# Optimum free calcium for fluoride precipitation

## Result

A neutralised fluoride effluent is dosed with calcium chloride and comes to equilibrium with solid CaF₂. Let $c=[\mathrm{Ca^{2+}}]$ be the free calcium concentration, $K_{sp}$ the solubility product of CaF₂ and $K_1$ the formation constant of the ion pair CaF⁺. At high pH the total dissolved fluoride is

$$F_T(c)=\sqrt{K_{sp}}\left(c^{-1/2}+K_1c^{1/2}\right).$$

It has one minimum,

$$c^*=\frac{1}{K_1},\qquad F_{\min}=2\sqrt{K_{sp}K_1}.$$

At the minimum, half of the dissolved fluoride is free F⁻ and half is CaF⁺. If the effluent carries total fluoride $F_0>F_{\min}$, the calcium dose that reaches the minimum is

$$D^*=\frac{F_0}{2}+\frac{1}{K_1}.$$

A larger dose raises the dissolved fluoride again. Calcium in unlimited excess therefore does not remove all fluoride.

## Premises and conventions

1. Square brackets denote amount concentrations. $K_{sp}$ and $K_1$ are concentration constants at fixed temperature in a fixed ionic medium, and they keep their values over the whole range of $c$:

$$K_{sp}=[\mathrm{Ca^{2+}}][\mathrm{F^-}]^2,\qquad K_1=\frac{[\mathrm{CaF^+}]}{[\mathrm{Ca^{2+}}][\mathrm{F^-}]}.$$

2. The first relation holds when solid CaF₂ is present. Without the solid, equilibrium requires $[\mathrm{Ca^{2+}}][\mathrm{F^-}]^2\le K_{sp}$.
3. Dissolved fluoride consists of F⁻ and CaF⁺. High pH means that HF is set to zero; a later section restores it.
4. Calcium occurs as Ca²⁺, CaF⁺ and solid CaF₂. The effluent contains no calcium before dosing.
5. The dose $D$ is the amount of CaCl₂ added per volume of solution. The salt dissociates completely, and the volume stays constant during dosing.
6. $F_0$ is the total amount of fluoride per volume, dissolved and precipitated together. All solid stays in contact with the solution until equilibrium is reached.

## Proof

### Dissolved fluoride over the solid

With solid CaF₂ present, the solubility product fixes the free fluoride:

$$[\mathrm{F^-}]=\sqrt{\frac{K_{sp}}{c}}.$$

The positive root is taken because a concentration is not negative. The formation constant then gives the ion pair:

$$[\mathrm{CaF^+}]=K_1c\,[\mathrm{F^-}]=K_1\sqrt{K_{sp}\,c}.$$

Each of the two species contains one fluorine atom, so their concentrations add with weight one:

$$F_T(c)=\sqrt{\frac{K_{sp}}{c}}+K_1\sqrt{K_{sp}\,c}=\sqrt{\frac{K_{sp}}{c}}\,(1+K_1c).$$

This is the stated formula. The first term falls with calcium through the common-ion effect. The second rises because added calcium binds fluoride in a soluble ion pair.

### The minimum

Subtract $2\sqrt{K_{sp}K_1}$ from $F_T$ and take out the factor $\sqrt{K_{sp}/c}$. Since $\sqrt{K_{sp}K_1}=\sqrt{K_{sp}/c}\,\sqrt{K_1c}$,

$$F_T(c)-2\sqrt{K_{sp}K_1}=\sqrt{\frac{K_{sp}}{c}}\left(1-2\sqrt{K_1c}+K_1c\right)=\sqrt{\frac{K_{sp}}{c}}\left(1-\sqrt{K_1c}\right)^2.$$

The right side is a positive factor times a square. It is never negative, and it vanishes if and only if $K_1c=1$. Hence $F_T\ge 2\sqrt{K_{sp}K_1}$ for every $c>0$, with equality at $c^*=1/K_1$ alone.

The derivative shows the direction of change on either side:

$$\frac{dF_T}{dc}=\frac{\sqrt{K_{sp}}}{2}\left(-c^{-3/2}+K_1c^{-1/2}\right)=\frac{\sqrt{K_{sp}}}{2c^{3/2}}\,(K_1c-1).$$

It is negative for $c<1/K_1$ and positive for $c>1/K_1$. More calcium lowers the dissolved fluoride below the optimum and raises it above.

The ratio of the two species is $[\mathrm{CaF^+}]/[\mathrm{F^-}]=K_1c$. It equals one at the optimum, where each species has the concentration $\sqrt{K_{sp}K_1}$.

### When the solid is present

The formula for $F_T$ assumes solid CaF₂, so its presence has to be established. Let $P\ge0$ be the amount of precipitated CaF₂ per volume.

If $P>0$, the solubility product holds. The fluoride balance reads $F_0=F_T(c)+2P$, because each formula unit of CaF₂ takes two fluoride ions. Hence $F_0>F_T(c)$.

If $P=0$, all fluoride is dissolved, and $F_0=[\mathrm{F^-}](1+K_1c)$. The condition $c[\mathrm{F^-}]^2\le K_{sp}$ gives $[\mathrm{F^-}]\le\sqrt{K_{sp}/c}$, and therefore $F_0\le F_T(c)$.

The two cases exclude each other and together cover every equilibrium. The dissolved fluoride is thus

$$F_d(c)=\min\{F_0,\;F_T(c)\}.$$

For $F_0>F_{\min}$ the solid is present at $c^*$, and the lowest value of $F_d$ is $F_{\min}$. For $F_0\le F_{\min}$ no calcium concentration produces a precipitate, and $F_d=F_0$ throughout.

As $c\to\infty$, $F_T$ grows without bound, so $F_d$ returns to $F_0$. Within the premises, a sufficient excess of calcium redissolves the precipitate completely.

### From free calcium to the dose

The operator sets the dose $D$, whereas the optimum is expressed in free calcium. The calcium balance connects them. With solid present,

$$D=c+[\mathrm{CaF^+}]+P,\qquad P=\frac{F_0-F_T(c)}{2}.$$

Insert the two species:

$$D=c+K_1\sqrt{K_{sp}c}+\frac{F_0}{2}-\frac12\sqrt{\frac{K_{sp}}{c}}-\frac12K_1\sqrt{K_{sp}c}.$$

Combine the two ion-pair terms:

$$D(c)=\frac{F_0}{2}+c+\frac{\sqrt{K_{sp}}}{2}\left(K_1c^{1/2}-c^{-1/2}\right).$$

At $c=1/K_1$ both terms in the bracket equal $\sqrt{K_1}$ and cancel. This leaves $D^*=F_0/2+1/K_1$. The first part is the stoichiometric calcium for all the fluoride, and the second is the optimum free calcium. The calcium held in CaF⁺ is exactly offset by the calcium that the dissolved fluoride does not take into the solid.

It remains to show that one dose belongs to one free calcium concentration. With solid present,

$$\frac{dD}{dc}=1+\frac{\sqrt{K_{sp}}}{4}\left(K_1c^{-1/2}+c^{-3/2}\right)>0.$$

Without solid, $[\mathrm{F^-}]=F_0/(1+K_1c)$, so that

$$D=c+\frac{K_1cF_0}{1+K_1c},\qquad \frac{dD}{dc}=1+\frac{K_1F_0}{(1+K_1c)^2}>0.$$

At the boundary between the two cases $F_0=F_T(c)$ and $P=0$, and both expressions give $D=c+K_1\sqrt{K_{sp}c}$. The dose is therefore a continuous, strictly increasing function of $c$. It runs from zero to infinity, so each positive dose fixes one value of $c$. The minimum in free calcium is also the minimum in dose.

## Calcium needed near the minimum

Write $c=\lambda/K_1$, where $\lambda$ is the free calcium in units of its optimum. Then

$$\frac{F_T}{F_{\min}}=\frac12\left(\sqrt{\lambda}+\frac{1}{\sqrt{\lambda}}\right).$$

The expression is unchanged when $\lambda$ is replaced by $1/\lambda$. A fourfold excess and a fourfold deficit of free calcium, relative to the optimum, thus leave the same dissolved fluoride, $5/4$ of the minimum.

Suppose that a dissolved fluoride of $(1+\varepsilon)F_{\min}$ is acceptable, with $\varepsilon>0$ and $(1+\varepsilon)F_{\min}<F_0$. With $y=\sqrt{\lambda}$ the condition becomes

$$y^2-2(1+\varepsilon)y+1=0.$$

The product of its roots is one, so the smaller root lies below one and belongs to the smaller dose:

$$\lambda_\varepsilon=\left(1+\varepsilon-\sqrt{\varepsilon(2+\varepsilon)}\right)^2.$$

## Correction for finite pH

Now let HF be present with the acid constant $K_a=[\mathrm{H^+}][\mathrm{F^-}]/[\mathrm{HF}]$, at a pH held constant during dosing. HF is then the one further fluoride species. Its concentration is $[\mathrm{F^-}][\mathrm{H^+}]/K_a$. Define

$$a=1+\frac{[\mathrm{H^+}]}{K_a}.$$

The dissolved fluoride over the solid becomes

$$F_T(c)=\sqrt{\frac{K_{sp}}{c}}\,(a+K_1c).$$

Completing the square as before gives

$$F_T(c)-2\sqrt{aK_{sp}K_1}=\sqrt{\frac{K_{sp}}{c}}\left(\sqrt a-\sqrt{K_1c}\right)^2.$$

The optimum moves to $c=a/K_1$, and the minimum rises to $2\sqrt{aK_{sp}K_1}$. For $[\mathrm{H^+}]/K_a\to0$ the factor $a$ tends to one, and the high-pH result returns.

## Illustration: CaCl₂ dosing of neutralised NF₃-clean effluent

Consider a model effluent from the wet scrubber behind a chamber cleaned with NF₃. It has been neutralised with a calcium-free base and carries $F_0$ = 20 mol/m³ of fluoride at pH 8. One mol/m³ equals one mmol/L.

The constants of the model are assumed: $K_{sp}$ = 0.1 mol³/m⁹, $K_1$ = 0.005 m³/mol and $K_a$ = 1 mol/m³. The results below are those of this model.

**Optimum.** The free calcium at the minimum is

$c^*=1/K_1$ = 200 mol/m³.

The lowest dissolved fluoride is

$F_{\min}=2\sqrt{K_{sp}K_1}$ = 0.0447 mol/m³.

With a fluorine mass of 18.998 amu per atom, this is 0.850 g/m³, or the same number of mg/L. It lies below $F_0$, so solid CaF₂ is present and the formula applies.

**Dose.** The required CaCl₂ is

$D^*=F_0/2+1/K_1$ = 210.0 mol/m³.

The calcium balance divides this dose into 200.0 mol/m³ of free Ca²⁺, 0.0224 mol/m³ of CaF⁺ and 9.9776 mol/m³ of precipitated CaF₂.

**Under- and overdosing.** The table compares the optimum with a quarter and with four times its free calcium. All entries are in mol/m³.

| Free Ca²⁺ | Dose $D$ | F⁻ | CaF⁺ | Dissolved fluoride $F_T$ |
|---:|---:|---:|---:|---:|
| 50 | 59.98 | 0.0447 | 0.0112 | 0.0559 |
| 200 | 210.00 | 0.0224 | 0.0224 | 0.0447 |
| 800 | 810.02 | 0.0112 | 0.0447 | 0.0559 |

The first and last rows have the same dissolved fluoride, with the roles of F⁻ and CaF⁺ exchanged. Free fluoride continues to fall in the last row, but the ion pair gains more than the free ion loses.

The total dissolved fluoride $F_T$ is compared with its two parts, F⁻ and CaF⁺, over the free calcium $c$ on a logarithmic axis, with $K_{sp}$ = 0.1 mol³/m⁹ and $K_1$ = 0.005 m³/mol held fixed and HF neglected. The falling F⁻ curve and the rising CaF⁺ curve cross at $c^*$, and their sum has its minimum there.

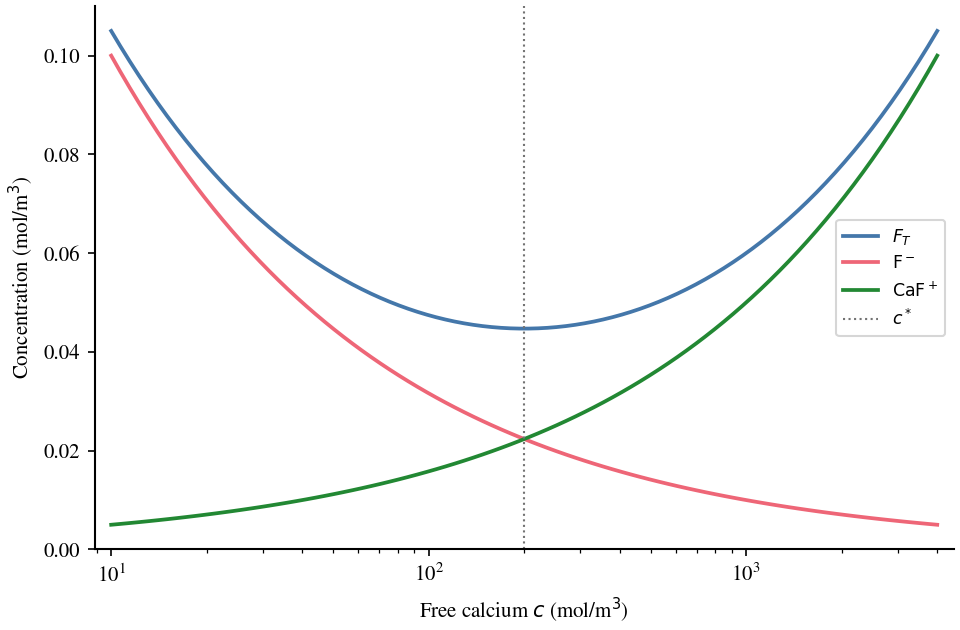

**Dose with a margin.** Let the accepted margin above the minimum be $\varepsilon$ = 0.1. The smaller root gives $\lambda_\varepsilon$ = 0.412, hence a free calcium concentration of 82.4 mol/m³ and a dose of 92.4 mol/m³. The dissolved fluoride is then 0.0492 mol/m³. Relative to the optimum, the dose is smaller by 118 mol/m³.

**Effect of HF.** With $[\mathrm{H^+}]=10^{-\mathrm{pH}}$ mol/L, the correction is $a-1$ = 1.0 × 10⁻⁵. It raises the minimum by the relative amount $\sqrt a-1$ = 5.0 × 10⁻⁶. The model effluent therefore has a dissolved-fluoride floor of 0.0447 mol/m³ with HF included, and no further addition of CaCl₂ takes it lower.